The quantum stress theorem when the occupations follow the strain

The Nielsen–Martin theorem equates the mean of a stress operator to the strain derivative of the energy. The assumption I examine is that the occupations of the stationary states stay fixed while the system is strained; a system that remains in one eigenstate is a special case. I drop it by letting a heat bath set the occupations, and I follow the consequences for the stress and for the elastic constants c11 and c12 of silicon.

1. The theorem for one eigenstate

I take particles of masses m_i, nuclei included, in a periodic cell of reference volume Ω. They interact through pair potentials v(r), which may depend on the species of the pair. I assume that the pair sum, periodic images included, converges and can be differentiated term by term, and that the spectrum is discrete. Tensile stress counts as positive.

A homogeneous symmetric strain ε maps r to (1 + ε)r. I write each wavefunction of the strained cell as a stretched and renormalised function on the reference cell. The boundary conditions are then independent of ε, and the strain sits in the Hamiltonian:

H(ε) = Σ_i |(1 + ε)⁻¹p_i|²/(2m_i) + ½ Σ_{i≠j} v(|(1 + ε)r_ij|).

Here r_ij is the separation vector of a pair; I write r for its length and r_a for its components. To first order p_a changes by −Σ_b ε_ab p_b and r changes by Σ_ab ε_ab r_a r_b/r. At ε = 0 the derivative of H therefore defines the stress of a state as

Ωσ_ab = ⟨∂H/∂ε_ab⟩ = −Σ_i ⟨p_ia p_ib⟩/m_i + ½ Σ_{i≠j} ⟨r_a r_b v′(r)/r⟩.   (1)

With K the kinetic energy, the trace gives the virial pressure P = −tr σ/3:

3PΩ = 2⟨K⟩ − ½ Σ_{i≠j} ⟨r v′(r)⟩.

I follow a path ε = tu, with u a fixed symmetric matrix. Within a degenerate level I choose the states that continue smoothly along this path, and I take their energies E_n(t) to be twice differentiable. For a normalised state |n⟩,

X_n ≡ dE_n/dt = ⟨n|∂H/∂t|n⟩ + 2 Re ⟨∂n/∂t|(H − E_n)|n⟩.   (2)

The last term vanishes for an eigenstate. This is the stationarity of the energy, and with (1) it gives the theorem Ωσ_ab = ∂E/∂ε_ab for that state.

2. Where the assumption enters

I now give the states weights w_n that sum to one. From here on, angular brackets, variances (Var) and covariances (Cov) refer to these weights, and I assume that the sums converge. The energy is E = Σ w_n E_n. I define the stress along the path by

Ωs = ⟨X⟩ = Σ w_n X_n,

so that s = Σ_ab u_ab σ_ab at t = 0. Differentiating the energy and the stress gives

dE/dt = Ωs + Σ E_n dw_n/dt,   (3)

Ω ds/dt = ⟨d²E_n/dt²⟩ + Σ X_n dw_n/dt.   (4)

Stationarity removed the change of each wavefunction in (2), but it places no condition on the weights. To read (3) as the stress theorem I have to set dw_n/dt = 0, or otherwise make the last sum vanish. With dw_n/dt = 0 the last sum in (4) disappears as well. I call the remaining slope the frozen one:

c_fr[u] = ⟨d²E_n/dt²⟩/Ω.

3. The correction to the stress

In contact with a bath at temperature T the weights are w_n = exp(−E_n/k_BT)/Z, with Z the partition sum. Their derivatives are

∂w_n/∂t = −w_n (X_n − ⟨X⟩)/(k_BT),

∂w_n/∂T = w_n (E_n − E)/(k_BT²).   (5)

The first turns the last sum of (3) into −Cov(E,X)/(k_BT). The second gives

Ω ∂s/∂T = Cov(E,X)/(k_BT²),   Ωc_V = ∂E/∂T = Var(E)/(k_BT²),   (6)

where c_V is the heat capacity per volume at fixed strain. Eliminating the covariance, I obtain

Ωs = (∂E/∂t)_T + TΩ (∂s/∂T)_t.   (7)

The second term is the correction. Direct differentiation of the free energy F = −k_BT ln Z gives ∂F/∂t = ⟨X⟩ = Ωs. Thus (1) and its virial trace survive as thermal averages, but they are now strain derivatives of F. With the entropy S = (E − F)/T, the difference ∂E/∂t − Ωs equals T ∂S/∂t, the heat drawn from the bath per unit strain.

I specialise to a cubic crystal whose reference cell is free of stress at the temperature T. Cubic symmetry makes the temperature derivative of the stress at fixed strain isotropic:

∂σ_ab/∂T = −b δ_ab,   ∂s/∂T = −b tr u.

On free heating by dT each axis lengthens by the fraction α dT, with α the linear expansion coefficient. The stress stays zero, so (c11 + 2c12)α − b = 0. In terms of the isothermal bulk modulus B = (c11 + 2c12)/3 this is b = 3Bα, and (7) becomes

σ_ab = (1/Ω)(∂E/∂ε_ab)_T − 3BαT δ_ab.   (8)

For positive α the energy derivative overstates the tension by 3BαT on each axis. The shear components need no correction.

4. The correction to c11 and c12

For these two constants I need diagonal matrices u along the cube axes. At finite strain the force per deformed area differs from ⟨∂H/∂ε_aa⟩/Ω by geometric factors that tend to one as t → 0. They multiply a stress that vanishes in the reference cell, so they leave the slope unchanged. That slope is

c[u] = ds/dt = (c11 − c12) tr u² + c12 (tr u)².   (9)

Inserting (5) into (4) gives the isothermal slope c_T[u] = c_fr[u] − Var(X)/(k_BTΩ), where the frozen slope is taken with the thermal weights of the reference cell. I define δc as the frozen value minus the isothermal one:

δc[u] = Var(X)/(k_BTΩ).   (10)

The variance is not negative, so the redistribution cannot stiffen the crystal along any path. The X_n are the eigenvalues of ∂H/∂t restricted to each energy level, and this restricted operator is linear in u. Hence Var(X) is a quadratic form in u with cubic symmetry, and δc[u] defines δc11 and δc12 through the form (9).

To connect (10) with the thermal expansion, I split X into a part proportional to the energy fluctuation and a remainder Y:

X_n − ⟨X⟩ = κ(E_n − E) + Y_n,   κ = Cov(E,X)/Var(E).

This choice of κ makes Y uncorrelated with the energy, so that Var(X) = Cov(E,X)²/Var(E) + Var(Y). By (6), Cov(E,X) = −k_BT²Ωb tr u and Var(E) = k_BT²Ωc_V. Therefore

δc[u] = Δ (tr u)² + Var(Y)/(k_BTΩ),   Δ = Tb²/c_V = 9B²α²T/c_V.   (11)

The first term is the difference between the isentropic and isothermal slopes. At constant entropy the temperature changes at the rate dT/dt = −Tb tr u/c_V, and multiplying by ∂s/∂T = −b tr u gives Δ(tr u)². The second term measures how far the frozen weights depart from a Boltzmann distribution at any temperature once the levels have moved.

Choosing u = diag(1,0,0), diag(1,1,1) and diag(1,−1,0) in turn, I find

δc11 ≥ Δ,   δB ≥ Δ,   δc11 − δc12 ≥ 0.   (12)

If Y vanishes on every path, then δc11 = δc12 = Δ.

5. A check on one free particle

Equations (7), (10) and (11) hold for s and its slope even when the reference cell is under pressure, so I can check them on a free particle in a cubic cell. I replace momentum sums by integrals and take u = diag(1,0,0). Each Cartesian part of the kinetic energy then has mean k_BT/2 and variance (k_BT)²/2, and the three parts are independent.

The part K_x scales as (1 + t)⁻², so X = −2K_x and d²E_n/dt² = 6K_x at t = 0. The stress is Ωs = −k_BT. The mean energy 3k_BT/2 does not depend on t, so here the correction in (7) supplies the whole stress.

In units of k_BT/Ω the frozen slope is 3 and the variance term (10) is 2, which leaves an isothermal slope of 1. This agrees with differentiating Ωs = −k_BT/(1 + t) directly. With Ωb = k_B and Ωc_V = 3k_B/2, the term Δ contributes 2/3. The remainder Y = −2(K_x − K/3) contributes 4/3, and the two add up to 2, as (11) requires.

6. A model for the crystal

To evaluate c_V and Var(Y) I keep the electrons in their ground state and treat the lattice as a set of oscillators q, harmonic at each strain:

E_n(t) = V₀(t) + Σ_q ħω_q(t)(N_q + ½),   g_q = −d ln ω_q/dt.

The static energy V₀ and the zero-point energy are the same in all states, so they drop out of the variances. The occupation numbers N_q are independent, and (ħω_q)² Var(N_q) = k_BT²C_q, where

C_q = k_B x²/[4 sinh²(x/2)],   x = ħω_q/(k_BT),

is the heat capacity of the mode. The fluctuating part of X is −Σ_q g_q ħω_q N_q. Equations (6) and (10) then give

b tr u = (1/Ω) Σ_q C_q g_q,   δc[u] = (T/Ω) Σ_q C_q g_q².   (13)

The thermal expansion thus fixes the weighted mean of g_q, while the correction to the elastic constants depends on its weighted mean square.

I take a Debye spectrum with ν atoms per volume and Debye temperature θ:

c_V = 9νk_B (T/θ)³ ∫₀^(θ/T) x⁴ dx/[4 sinh²(x/2)].   (14)

The propagation directions, unit vectors e, are distributed isotropically. For the strain response of a mode I assume the frequency-independent form

g = γ tr u + η (e·u·e − tr u/3).

The parameter γ sets the response to a change of volume, and η sets the dependence on direction. A wave whose speed is unaffected by strain has ω proportional to the length of its wave vector, which transforms with (1 + ε)⁻¹. For such a wave g = e·u·e, which corresponds to γ = 1/3 and η = 1.

The directional averages of e_x², e_x⁴ and e_x²e_y² are 1/3, 1/5 and 1/15. The mean of g is therefore γ tr u, and its variance is (2/15)η²[tr u² − (tr u)²/3]. The first relation in (13) gives γ = b/c_V, so that Δ = γ²Tc_V. Comparing the second with (9), I get

δc11 = Δ + (4/45)η²Tc_V,

δc12 = Δ − (2/45)η²Tc_V.   (15)

The η terms cancel in δc11 + 2δc12, so δB = Δ in this model.

7. Size in silicon

I use the compiled values c11 = 165.64 GPa and c12 = 63.94 GPa (Oses 2018), α = 2.6 ppm/K at 293 K (Kaye and Laby Online, NPL), and θ = 645 K (Råsander 2015). No temperature is stated for c11, c12 or θ. I take them to apply at T = 293 K and read the elastic constants as isothermal.

These values give B = 97.84 GPa and b = 0.76 MPa/K. The correction to the stress in (8) is

3BαT = 0.22 GPa.

It equals the stress produced by an elastic strain αT = 7.6 × 10⁻⁴ along all three axes. This figure follows from the compiled values without the oscillator model.

For the elastic constants I give the model an assumed density ν = 5 × 10²² atoms per cm³, so the following figures are the model's. Equation (14) gives c_V = 1.64 J/(cm³ K), and hence

Tc_V = 0.48 GPa,   γ = 0.46,   Δ = 0.10 GPa.

If I read the compiled constants as frozen values instead, the isothermal modulus is the positive root B′ of B′ + 9α²TB′²/c_V = B. That reading lowers Δ by 0.21 percent.

The expansion coefficient does not determine η, so I evaluate (15) for η = 0 and for the assumed values 1 and 3. The percentages refer to the compiled constants.

η = 0:  δc11 = 0.10 GPa (0.063 %),  δc12 = 0.10 GPa (0.16 %)

η = 1:  δc11 = 0.15 GPa (0.089 %),  δc12 = 0.082 GPa (0.13 %)

η = 3:  δc11 = 0.49 GPa (0.30 %),  δc12 = −0.089 GPa (−0.14 %)

The first line attains the lower bound (12) on δc11. The correction to c12 changes sign at |η| = γ√(45/2) = 2.2, while the correction to c11 grows with |η| and reaches one percent of c11 at |η| = 6.0. For all three values of η listed, freezing the occupations overestimates c11 and changes each of the two constants by less than one percent.

The two corrections start together at Δ = 0.10 GPa and move apart quadratically, δc11 rising twice as fast as δc12 falls, so that δB stays at Δ. The curves show (15) against |η| for silicon at T = 293 K, with the model values Tc_V = 0.48 GPa and γ = 0.46 held fixed. The vertical lines mark where δc12 changes sign and where δc11 reaches one percent of c11.

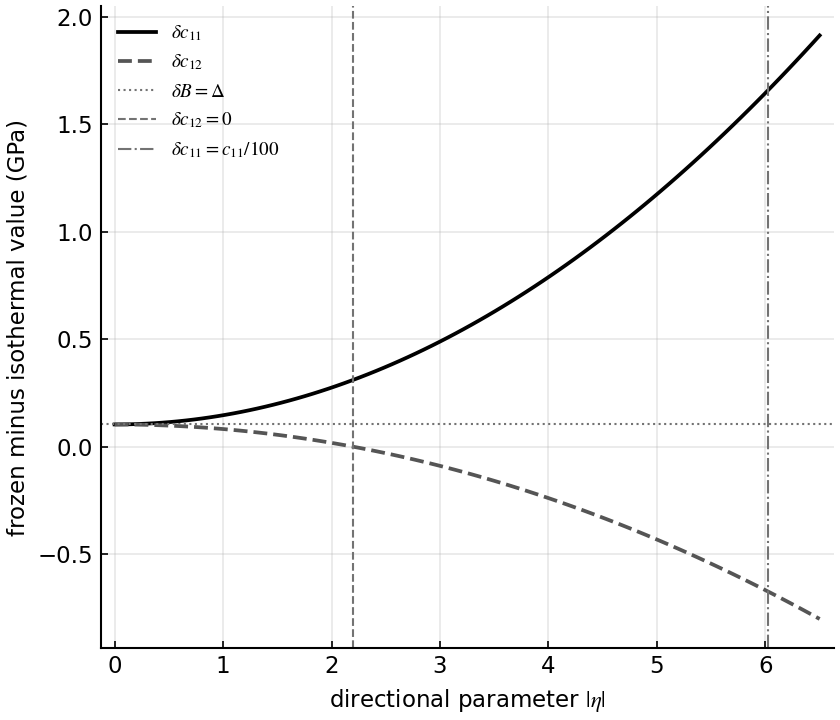

